Carbon loss as methane during Si₁₋ᵧCᵧ growth from disilane and methylsilane

STATEMENT

Let R_D and R_M be the reactive fluxes of disilane, Si₂H₆, and methylsilane, CH₃SiH₃: the numbers of molecules per area and time that leave their silicon in the film. Counting two Si atoms per disilane, define

ρ = R_M/(2R_D).

If every reacting methylsilane also leaves its carbon in the film, the carbon fraction of all film atoms is

y₀ = ρ/(1 + 2ρ), which is below 1/2 for every finite ρ.

The assumption examined here is complete carbon retention. If a fraction λ of the reacting methylsilane molecules loses its carbon as methane while its silicon stays, the carbon fraction becomes

y = (1 − λ)y₀/(1 − λy₀),

and the first correction in λ is

δy = −λy₀(1 − y₀).

For the model growth condition evaluated below, this correction lowers the carbon fraction from 1.92 at.% by 0.0943 percentage points, a relative reduction of 4.90 %.

PREMISES

Growth is steady. The two gases are the sole sources of Si and C, and no deposited atom leaves the film later. All carbon in the film is counted, whatever its lattice site. The reactions are

Si₂H₆ → 2 Si(film) + 3 H₂
CH₃SiH₃ → Si(film) + C(film) + 3 H₂
CH₃SiH₃ → Si(film) + CH₄ + H₂

The fraction λ of reacting methylsilane follows the third reaction, with 0 ≤ λ < 1. Both R_D and R_M are held fixed when λ is varied.

WHERE THE ASSUMPTION ENTERS

Silicon arrives in the film at the rate 2R_D + R_M. This count is the same for both methylsilane reactions, because each leaves one Si atom.

Carbon arrives at the rate R_M if the second reaction alone occurs. This is the step that uses complete retention. It gives

y₀ = R_M/(2R_D + R_M + R_M) = ρ/(1 + 2ρ),

where numerator and denominator have been divided by 2R_D. Since y₀ = 1/(2 + 1/ρ), the fraction rises with ρ and approaches 1/2 as ρ → ∞.

PROOF OF THE CORRECTION

With methane loss the carbon rate is (1 − λ)R_M, while the silicon rate is unchanged. Hence

y = (1 − λ)R_M/[2R_D + R_M + (1 − λ)R_M]
  = (1 − λ)ρ/[1 + (2 − λ)ρ].

To express this through y₀, consider the atoms that would enter the film at λ = 0. A fraction y₀ of them is carbon, so methane removes the fraction λy₀ of all these atoms. The remaining carbon is (1 − λ)y₀ and the remaining total is 1 − λy₀. Their quotient is the stated y.

Subtracting y₀ gives the full shift:

y − y₀ = −λy₀(1 − y₀)/(1 − λy₀).

To first order in λ the denominator is 1, which proves the formula for δy. The full shift is larger in magnitude than δy by the factor 1/(1 − λy₀). The first-order term therefore misses the fraction λy₀ of the full shift.

The factor 1 − y₀ has a direct meaning. Losing carbon reduces the numerator of the carbon fraction, but it also reduces the total number of film atoms. The first effect contributes −λy₀ and the second contributes +λy₀².

HOW THE LOST FRACTION FOLLOWS FROM RATES

Suppose each reacting methylsilane first forms a surface group that still holds its carbon. The group releases methane at a constant rate k_v or binds its carbon permanently into the film at a constant rate k_r. The groups act independently. The probability that a group is still undecided after time t is exp[−(k_v + k_r)t], so

λ = ∫₀^∞ k_v exp[−(k_v + k_r)t] dt = k_v/(k_v + k_r).

Complete retention is thus the limit k_v/k_r → 0. To first order in this ratio, λ = k_v/k_r and

δy = −(k_v/k_r)y₀(1 − y₀).

SIZE FOR DISILANE WITH METHYLSILANE

The following values define a model growth condition. The assumed reactive fluxes are R_D = 2 × 10¹⁴ cm⁻² s⁻¹ and R_M = 8 × 10¹² cm⁻² s⁻¹. The assumed surface rates are k_v = 0.02 s⁻¹ and k_r = 0.38 s⁻¹. The results belong to this model.

Flux ratio after counting two Si per disilane: ρ = 0.0200
Carbon fraction with complete retention: y₀ = 1.923 at.%
Fraction of carbon lost: λ = 0.0500
First correction: δy = −0.0943 percentage points
Carbon fraction from the full formula: y = 1.829 at.%
Share of the full shift missed by first order: λy₀ = 0.0962 %

The same λ can be applied at other flux ratios if k_v and k_r are kept fixed:

ρ | y₀ (at.%) | −δy (percentage points) | −δy/y₀ (%)
0.0200 | 1.92 | 0.0943 | 4.90
0.2 | 14.3 | 0.612 | 4.29
2 | 40 | 1.20 | 3

The absolute correction grows with ρ, because y₀(1 − y₀) increases for y₀ between 0 and 1/2. Its magnitude stays below λ/4. The relative correction λ(1 − y₀) falls from λ at small ρ towards λ/2 at large ρ.

The reduction in carbon fraction, y₀ − y, is plotted against the flux ratio ρ at fixed λ = 0.0500, from the full formula and to first order. Both curves rise with ρ and level off at large ρ, where the first-order curve lies slightly below the full one.

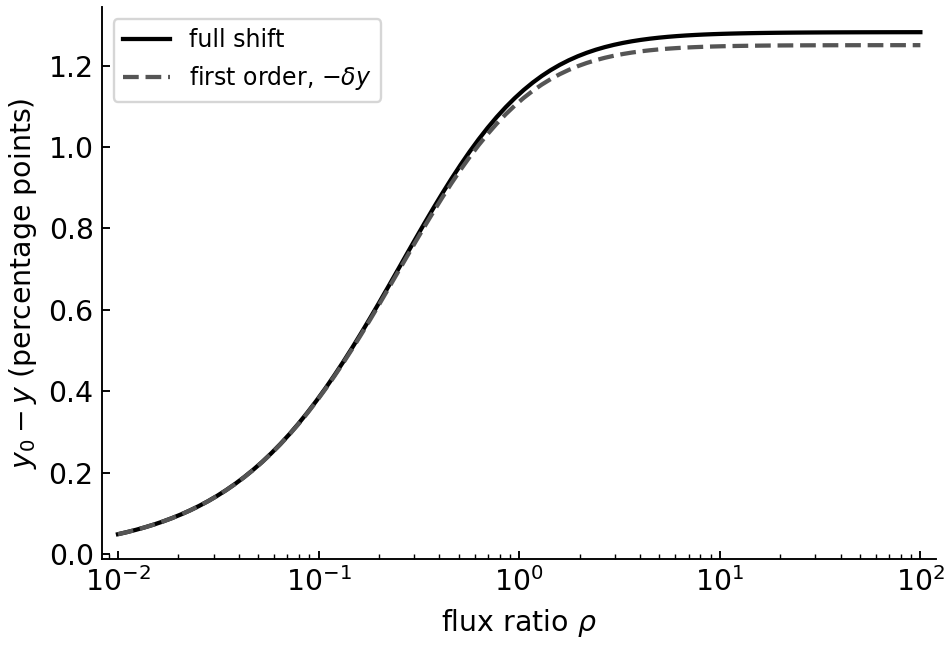

CONSEQUENCES

1. Lower ceiling. As ρ → ∞, the carbon fraction approaches

y_max = (1 − λ)/(2 − λ).

For λ > 0 this is below 1/2. In the model it is 48.7 at.%.

2. Restoring the intended composition. Let ρ be the ratio that would give y₀ with complete retention. With loss present, a larger ratio ρ′ is needed. Setting

(1 − λ)ρ′/[1 + (2 − λ)ρ′] = ρ/(1 + 2ρ)

and solving for ρ′ gives

ρ′ = ρ/[1 − λ(1 + ρ)], provided λ(1 + ρ) < 1.

The proviso is equivalent to y₀ < y_max. To first order, the required increase is λρ(1 + ρ). In the model, ρ′ = 0.02107. At fixed R_D the methylsilane reactive flux must therefore rise by 5.37 %.

3. Finding the loss from composition. If ρ and the film's carbon fraction y are known independently, solving the full formula for λ gives

λ = (y₀ − y)/[y₀(1 − y)].

This inference uses all the premises above. In particular, ρ must be a ratio of reactive fluxes, with disilane counted as two Si atoms.